\section*{Definitions}

An electron of mass $m$ moves in the potential $-a/r$ of a fixed point charge, with $a=Z\alpha$ and $\hbar=c=1$. The radiation field is left out. For the spinor $r^{-1}(P\,\Omega_{\kappa\mu},\,iQ\,\Omega_{-\kappa\mu})$, with $\kappa=+1$ in the $p_{1/2}$ channel, the Dirac Hamiltonian acts on the column $(P,Q)$ as
\begin{equation}
H=\begin{pmatrix} m-a/r & -\partial_r+\kappa/r\\ \partial_r+\kappa/r & -m-a/r\end{pmatrix}.
\end{equation}
We take $0<a<|\kappa|$ and real $E$ with $|E|<m$, and define
\begin{equation}
\gamma=\sqrt{\kappa^2-a^2},\qquad k=\sqrt{m^2-E^2},\qquad \nu=\frac{aE}{k},\qquad x=2kr .
\end{equation}
The boundary condition at the origin is the behaviour $r^\gamma$, with which $H$ is self-adjoint. The Green matrix obeys $(H-E)G(r,r')=\delta(r-r')$ and decays at infinity. Below, $\Gamma$ is the gamma function and $\psi=\Gamma'/\Gamma$.

\section*{Result}

\textbf{Reduction.} Let
\begin{equation}
\Lambda=\begin{pmatrix}\kappa&-a\\ a&-\kappa\end{pmatrix},\quad
B=\begin{pmatrix}0&-m-E\\ E-m&0\end{pmatrix},\quad
J=\begin{pmatrix}0&-1\\ 1&0\end{pmatrix}.
\end{equation}
The radial Temple--Biedenharn operator $\Lambda$ has eigenvalues $\pm\gamma$ and projectors $\Pi_\pm=(1\pm\Lambda/\gamma)/2$. Then
\begin{equation}\label{eq:G}
G=\Bigl(-\partial_r+\frac{\Lambda}{r}+B\Bigr)\bigl(\Pi_+g_{\gamma-1}+\Pi_-g_\gamma\bigr)J^{-1},
\end{equation}
where $g_\lambda$ behaves as $r^{\lambda+1}$ at the origin, decays at infinity and solves
\begin{equation}\label{eq:L}
\mathcal L_\lambda g_\lambda=\delta(r-r'),\qquad
\mathcal L_\lambda=-\partial_r^2+\frac{\lambda(\lambda+1)}{r^2}-\frac{2aE}{r}+k^2 .
\end{equation}

\textbf{Sturmian series.} For $\lambda=\gamma-1$ and $\lambda=\gamma$,
\begin{equation}\label{eq:g}
g_\lambda(r,r')=\sum_{n=0}^\infty\frac{S_n(r)S_n(r')}{2k\,(n+\lambda+1-\nu)},
\end{equation}
\begin{equation}
S_n=\sqrt{\frac{n!}{\Gamma(n+2\lambda+2)}}\;x^{\lambda+1}e^{-x/2}L_n^{2\lambda+1}(x).
\end{equation}

\textbf{Poles.} $G$ has poles at $\nu=\gamma+n_r$ with $n_r=1,2,\dots$, and also with $n_r=0$ if $\kappa<0$. At a pole $E_0$ with $n_r\ge1$, the blocks $\Pi_\pm$ contribute
\begin{equation}\label{eq:w}
w_\pm=\frac12\Bigl(1\mp\frac{\kappa E_0}{\gamma m}\Bigr)
\end{equation}
to the unit norm of the bound state.

\section*{Proof}

Multiplication gives $H-E=J(\partial_r+\Lambda/r+B)$, $\Lambda^2=\gamma^2$, $B^2=k^2$ and $\Lambda B+B\Lambda=-2aE$. Hence
\begin{equation}
\Bigl(\partial_r+\frac{\Lambda}{r}+B\Bigr)\Bigl(-\partial_r+\frac{\Lambda}{r}+B\Bigr)
=-\partial_r^2+\frac{\Lambda(\Lambda-1)}{r^2}-\frac{2aE}{r}+k^2 .
\end{equation}
The right side is $\mathcal L_{\gamma-1}$ for the eigenvalue $+\gamma$ and $\mathcal L_\gamma$ for $-\gamma$, so $H-E$ turns \eqref{eq:G} into $\delta(r-r')$. The boundary condition holds because $-\partial_r+\Lambda/r$ annihilates $\Pi_+r^\gamma$ and lowers $\Pi_-r^{\gamma+1}$ to order $r^\gamma$.

Laguerre's equation and orthogonality give
\begin{equation}
\mathcal L_\lambda S_n=\frac{2k(n+\lambda+1-\nu)}{r}S_n,\qquad
\int_0^\infty S_nS_{n'}\frac{dr}{r}=\delta_{nn'} .
\end{equation}
The Laguerre system is complete for $2\lambda+1>-1$, which $\gamma>0$ ensures. Thus $\sum_nS_n(r)S_n(r')/r=\delta(r-r')$, and \eqref{eq:g} solves \eqref{eq:L}.

At $\nu=\gamma+n_r$ the resonant terms are $n=n_r$ in $g_{\gamma-1}$ and $n=n_r-1$ in $g_\gamma$. Since $d\nu/dE=am^2/k^3$, each has the singular part $k_0^2S_n(r)S_n(r')/[2am^2(E_0-E)]$, where $k_0=k(E_0)$. Insert this in \eqref{eq:G}, take the trace at $r'=r$ and integrate. The derivative term integrates to zero, and
\begin{equation}
\operatorname{tr}(\Lambda\Pi_\pm J^{-1})=a,\quad
\operatorname{tr}(B\Pi_\pm J^{-1})=E_0\mp\frac{m\kappa}{\gamma},\quad
\int_0^\infty S_n^2\,dr=\frac{aE_0}{k_0^2}.
\end{equation}
The coefficient of $1/(E_0-E)$ is therefore
\begin{equation}
\frac{k_0^2}{2am^2}\Bigl[a+\Bigl(E_0\mp\frac{m\kappa}{\gamma}\Bigr)\frac{aE_0}{k_0^2}\Bigr]=w_\pm .
\end{equation}
For a self-adjoint $H$ the total coefficient counts the states at $E_0$. For $n_r\ge1$ it is $w_++w_-=1$. For $n_r=0$, $g_\gamma$ has no pole and $E_0=\gamma m/|\kappa|$, so the count is $w_+=(1-\operatorname{sgn}\kappa)/2$. That pole of $g_{\gamma-1}$ thus cancels in $G$ when $\kappa>0$.

\section*{Dimensional analysis}

The kernel $g_\lambda$ is a length. The dimensionless kernel $\hat g_\lambda=2kg_\lambda$ obeys
\begin{equation}\label{eq:scaled}
\Bigl[-\partial_x^2+\frac{\lambda(\lambda+1)}{x^2}-\frac{\nu}{x}+\frac14\Bigr]\hat g_\lambda=\delta(x-x'),
\end{equation}
which has two parameters, $\lambda$ and $\nu$. The definition of $\nu$ inverts to
\begin{equation}\label{eq:map}
E=\frac{m\nu}{\sqrt{\nu^2+a^2}},\qquad k=\frac{ma}{\sqrt{\nu^2+a^2}} .
\end{equation}
Hence $B/k$ is a function of $\nu/a$, and $G$ is a dimensionless function of $x,x',\nu,a,\kappa$. The mass sets the units $mc^2$ and $\hbar/mc$ and drops out of the scaled problem.

Binomial expansion gives the two ends of the energy map:
\begin{align}
\nu&=\frac{aE}{m}\Bigl(1+\frac{E^2}{2m^2}+\dots\Bigr), & |\nu|&\ll a,\\
m-|E|&=\frac{ma^2}{2\nu^2}\Bigl(1-\frac{3a^2}{4\nu^2}+\dots\Bigr), & |\nu|&\gg a .
\end{align}
The crossover $|\nu|=a$ lies at $|E|=k=m/\sqrt2$.

The $2p_{1/2}$ pole has $\kappa=n_r=1$. There $\nu_0=1+\gamma$ and $\nu_0^2+a^2=2(1+\gamma)$, so
\begin{equation}\label{eq:2p}
E_0=m\sqrt{\frac{1+\gamma}{2}},\qquad k_0=m\sqrt{\frac{1-\gamma}{2}} .
\end{equation}

\section*{Small and large radius}

With $x_<$ and $x_>$ the smaller and larger argument, the kernel factorises into Whittaker functions:
\begin{equation}\label{eq:MW}
\hat g_\lambda=\frac{\Gamma(\lambda+1-\nu)}{\Gamma(2\lambda+2)}\,M_{\nu,\lambda+1/2}(x_<)\,W_{\nu,\lambda+1/2}(x_>).
\end{equation}
Their limits are
\begin{align}
M&=x^{\lambda+1}\Bigl[1-\frac{\nu x}{2\lambda+2}+O(x^2)\Bigr], & x&\to0,\\
W&=x^\nu e^{-x/2}\Bigl[1+\frac{(\lambda+\nu)(\lambda+1-\nu)}{x}+O(x^{-2})\Bigr], & x&\to\infty .
\end{align}
To prove this, note that $M$ and $W$ are the regular and the decaying homogeneous solution of \eqref{eq:scaled}. Their Wronskian $M'W-MW'=\Gamma(2\lambda+2)/\Gamma(\lambda+1-\nu)$ fixes the prefactor. Inserting each series in the homogeneous equation and matching the first subleading power gives the corrections.

We define the inner and outer crossovers as the radii where these corrections reach unit magnitude:
\begin{equation}
r_{\rm in}=\frac{\lambda+1}{a|E|},\qquad r_{\rm out}=\frac{|(\lambda+\nu)(\lambda+1-\nu)|}{2k}.
\end{equation}
As $E\to m$, $r_{\rm in}$ tends to $(\lambda+1)/(ma)$, while $r_{\rm out}$ grows as $\nu^3/(2ma)$.

\section*{Weak and strong coupling}

\textbf{Small $a/|\kappa|$.} Both values of $\lambda$ lie below an integer by
\begin{equation}
\Delta=|\kappa|-\gamma=\frac{a^2}{2|\kappa|}+\frac{a^4}{8|\kappa|^3}+\dots,
\end{equation}
which vanishes for small $a$ and for large $|\kappa|$. For $a\to0$ at fixed $x$, $x'$ and non-integer $\nu>0$, the large component reduces to the Schr\"odinger--Coulomb kernel:
\begin{equation}
\frac{k}{m}G_{11}=\hat g_\ell+O(a^2),
\end{equation}
with $\ell=\kappa$ for $\kappa>0$ and $\ell=-\kappa-1$ for $\kappa<0$. Indeed, \eqref{eq:G} gives
\begin{equation}
G_{11}=\Bigl(m+E+\frac ar\Bigr)\frac{(\gamma+\kappa)g_\gamma+(\gamma-\kappa)g_{\gamma-1}}{2\gamma}
+\frac{a}{2\gamma}\Bigl(\frac\kappa r-\partial_r\Bigr)(g_{\gamma-1}-g_\gamma).
\end{equation}
Here $1/r$ and $\partial_r$ are of order $ma$, while $1-E/m$ and $\Delta$ are of order $a^2$, which proves the limit. For $2p_{1/2}$, expansion of \eqref{eq:2p} and \eqref{eq:w} yields
\begin{equation}\label{eq:weak}
m-E_0=\frac{ma^2}{8}\Bigl[1+\frac{5a^2}{16}+O(a^4)\Bigr],\qquad w_+=-\frac{3a^2}{16}+O(a^4).
\end{equation}

The limit is non-uniform in radius and in energy. The power $x^{\lambda+1}$ contains the factor $x^{-\Delta}=\exp[\Delta\ln(1/x)]$, whose exponent reaches one at
\begin{equation}
r_*=\frac{e^{-1/\Delta}}{2k}.
\end{equation}
The resonant factor $1/(n_r+|\kappa|-\Delta-\nu)$ has a convergent expansion in $\Delta$ when $\nu$ is farther than $\Delta$ from the integer $n_r+|\kappa|$.

\textbf{Small $\gamma/|\kappa|$.} As $a\to|\kappa|$ the projectors diverge as $1/\gamma$, but $G$ stays finite for $\nu\ne0,1,2,\dots$. To see this, write
\begin{equation}
\Pi_+g_{\gamma-1}+\Pi_-g_\gamma=\frac{g_{\gamma-1}+g_\gamma}{2}+\Lambda\,\frac{g_{\gamma-1}-g_\gamma}{2\gamma}.
\end{equation}
The term $n=0$ of $g_{\gamma-1}$ vanishes with $1/\Gamma(2\gamma)$. The identity $L_n^{-1}(x)=-(x/n)L_{n-1}^1(x)$ turns the remaining terms into those of $g_0$. Thus $g_{-1}=g_0$, and since \eqref{eq:MW} is analytic in $\lambda$, the difference $g_{\gamma-1}-g_\gamma$ is $O(\gamma)$. For $2p_{1/2}$,
\begin{equation}
E_0=\frac{m}{\sqrt2}\Bigl[1+\frac\gamma2+O(\gamma^2)\Bigr],\qquad w_\pm=\mp\frac{1}{2\sqrt2\,\gamma}+O(1).
\end{equation}
The expansion parameters of the two coupling regimes are equal at the crossover $a=\gamma=|\kappa|/\sqrt2$.

\section*{Small, resonant and large $\nu$}

A measure of the energy dependence that is free of the radii is the subtracted trace
\begin{equation}\label{eq:tau}
\tau_\lambda(\nu)=\int_0^\infty\bigl[\hat g_\lambda(x,x;\nu)-\hat g_\lambda(x,x;0)\bigr]\frac{dx}{x}
=\psi(\lambda+1)-\psi(\lambda+1-\nu).
\end{equation}
For $|\nu|<\lambda+1$ it has the Born series
\begin{equation}\label{eq:born}
\tau_\lambda=\nu\,\psi'(\lambda+1)-\tfrac12\nu^2\psi''(\lambda+1)+\dots .
\end{equation}
Near the pole of term $n$, with $\delta=\nu-(n+\lambda+1)$,
\begin{equation}\label{eq:pole}
\tau_\lambda=-\frac1\delta+C+D\delta+O(\delta^2),
\end{equation}
\begin{equation}
C=\psi(\lambda+1)-\psi(n+1),\qquad D=\frac{\pi^2}{6}+\sum_{j=1}^n\frac1{j^2}.
\end{equation}
At the thresholds $\nu\to\pm\infty$, with $\Theta$ the unit step function,
\begin{equation}\label{eq:thr}
\tau_\lambda=\psi(\lambda+1)-\ln|\nu|+\frac{\lambda+1/2}{\nu}-\Theta(\nu)\,\pi\cot\pi(\nu-\lambda)+O(\nu^{-2}).
\end{equation}

For the proof, orthonormality reduces the integral to
\begin{equation}
\sum_{j=0}^\infty\Bigl[\frac1{j+\lambda+1-\nu}-\frac1{j+\lambda+1}\Bigr],
\end{equation}
which is the digamma difference in \eqref{eq:tau}. Expanding each term geometrically in $\nu$ gives \eqref{eq:born}, convergent up to the first pole. Separating $j=n$ and expanding the rest in $\delta$ gives \eqref{eq:pole}. Stirling's series $\psi(z)=\ln z-1/(2z)+O(z^{-2})$ gives \eqref{eq:thr} for negative $\nu$. For positive $\nu$ it is applied after the reflection $\psi(1-z)=\psi(z)+\pi\cot\pi z$, with $z=\nu-\lambda$.

The constant $C$ is less than a fraction $\eta$ of the pole term in the window $|\delta|<\eta/|C|$. For large $n$ this window narrows as $1/\ln n$. Taylor expansion of $\nu(E)$ converts $\delta$ to the detuning $\varepsilon=E-E_0$:
\begin{equation}
\delta=\frac{\varepsilon}{\varepsilon_1}\Bigl(1+\frac{\varepsilon}{\varepsilon_2}+\dots\Bigr),\qquad
\varepsilon_1=\frac{k_0^3}{am^2},\qquad \varepsilon_2=\frac{2k_0^2}{3E_0}.
\end{equation}
For $|\varepsilon|\ll\varepsilon_2$ the window is $|\varepsilon|<\eta\varepsilon_1/|C|$. For $2p_{1/2}$ at weak coupling, $\varepsilon_1\to ma^2/8$ and $|C|\to1$ in both blocks, so its width scales as $Z^2$.

The exact trace \eqref{eq:tau} is compared below with its expansion \eqref{eq:pole} around the $2p_{1/2}$ pole for $Z=79$, with the common term $-1/\delta$ removed from both. The lines $C+D\delta$ are tangent to the exact curves at $\delta=0$, where $C=-1.349$ for $\lambda=\gamma-1$ and $C=0.875$ for $\lambda=\gamma$, and the curves bend away from them as $|\delta|$ grows. The vertical line marks the nonrelativistic pole position $\nu=2$, at $\delta=\Delta=0.183$.

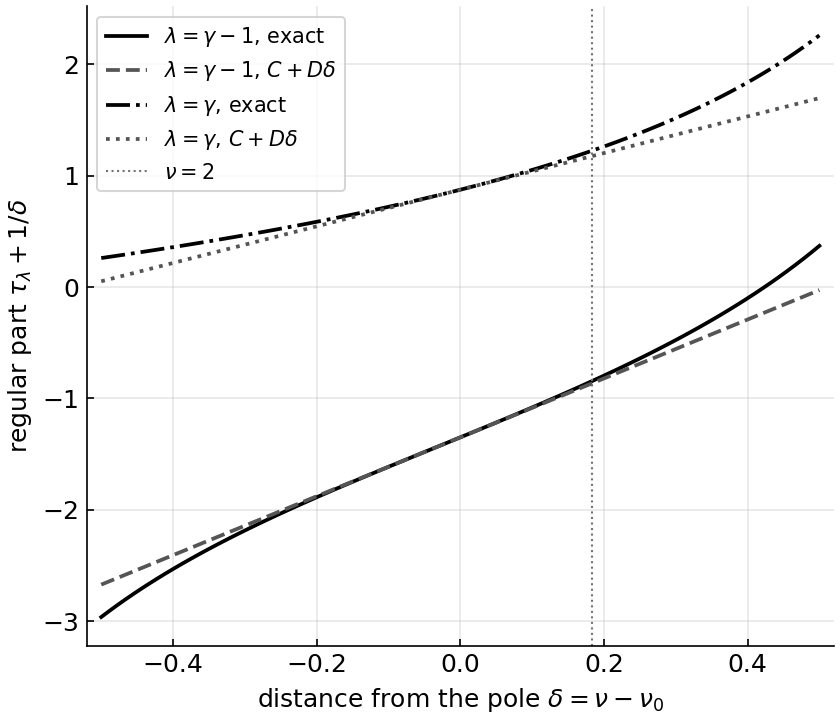

\section*{Large number of terms}

Keeping $N$ terms of \eqref{eq:g} leaves in $\hat g_\lambda(x,x)$, at fixed $x$ and $\nu$, the remainder
\begin{equation}\label{eq:tail}
R_N=\frac1\pi\sqrt{\frac xN}+O(N^{-1}).
\end{equation}
This follows from Fej\'er's asymptotic formula for Laguerre polynomials,
\begin{equation}
S_n=\frac{1}{\sqrt\pi}\Bigl(\frac xn\Bigr)^{1/4}\Bigl[\cos\Bigl(2\sqrt{nx}-\pi\lambda-\frac{3\pi}{4}\Bigr)+O(n^{-1/2})\Bigr].
\end{equation}
The mean of the squared cosine gives terms $\sqrt x/(2\pi n^{3/2})$, whose sum from $N$ onward is the leading part of \eqref{eq:tail}. The oscillating part sums to $O(N^{-1})$. The leading remainder is independent of $\lambda$ and $\nu$.

\section*{The $p_{1/2}$ channel of Au$^{78+}$}

For $Z=79$ and $\kappa=1$, the point-charge model has $a=0.5765$, $\gamma=0.8171$ and $\Delta=0.183$. Since $a<\gamma$, the ion lies on the weak side of the coupling crossover. The $2p_{1/2}$ pole is at $\nu_0=1.817$ and $E_0=487.1$ keV, with decay length $1/k_0=1277$ fm.

The binding energy is 23.9 keV. Equation \eqref{eq:weak} gives 21.2 keV at leading order and 23.4 keV with the correction, and it gives $w_+\approx-0.062$. The cancelled pole $\nu=\gamma$ lies at $E=417.5$ keV and ends the Born series of the block $\lambda=\gamma-1$. The Born series of the block $\lambda=\gamma$ ends at the $2p_{1/2}$ pole itself.

The detuning scales are $\varepsilon_1=24.5$ keV and $\varepsilon_2=32.7$ keV, and $r_*=2.70$ fm. With the chosen tolerance $\eta=0.1$, the two blocks have the following values at the pole.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\lambda=\gamma-1$ & $\lambda=\gamma$\\
\hline
resonant $n$ & 1 & 0\\
weight $w_\pm$ & $-0.083$ & $1.083$\\
$r_{\rm in}$ (fm) & $574$ & $1277$\\
$r_{\rm out}$ (fm) & $1043$ & 0\\
$C$ & $-1.349$ & $0.875$\\
$D$ & $2.645$ & $1.645$\\
window $\eta/|C|$ & $0.074$ & $0.114$\\
window $\eta\varepsilon_1/|C|$ (keV) & $1.82$ & $2.80$\\
\hline
\end{tabular}
\end{center}

The weight $w_+$ is negative because $E_0>\gamma m$. The radius $r_{\rm out}$ vanishes for $\lambda=\gamma$ because $\lambda+1-\nu_0=0$. The next table compares \eqref{eq:tau} with the three terms of \eqref{eq:pole}, with $\delta$ computed from $\nu=aE/k$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\varepsilon$ (keV) & $\delta$ & $\tau_{\gamma-1}$ & three terms & $\tau_\gamma$ & three terms\\
\hline
$-5$ & $-0.1774$ & $3.815$ & $3.820$ & $6.254$ & $6.222$\\
$-1$ & $-0.0396$ & $23.806$ & $23.806$ & $26.071$ & $26.069$\\
$1$ & $0.0421$ & $-24.997$ & $-24.997$ & $-22.813$ & $-22.816$\\
$5$ & $0.2418$ & $-4.802$ & $-4.845$ & $-2.773$ & $-2.863$\\
\hline
\end{tabular}
\end{center}

At $\varepsilon=-5$ keV, $x=x'=2$ and $\lambda=\gamma-1$, the closed form \eqref{eq:MW} gives $\hat g_\lambda=0.1913$. The first 40 Sturmian terms leave a remainder of $0.0705$, against $0.0712$ from \eqref{eq:tail}.

For gold, $\Delta$ exceeds both windows $\eta/|C|$, so the nonrelativistic pole position $\nu=2$ lies outside the range in which the $2p_{1/2}$ pole dominates to this tolerance. At leading order in $a$ the crossover $\Delta=\eta/|C|$ reads $a^2=2\eta$, which is $Z\approx61$.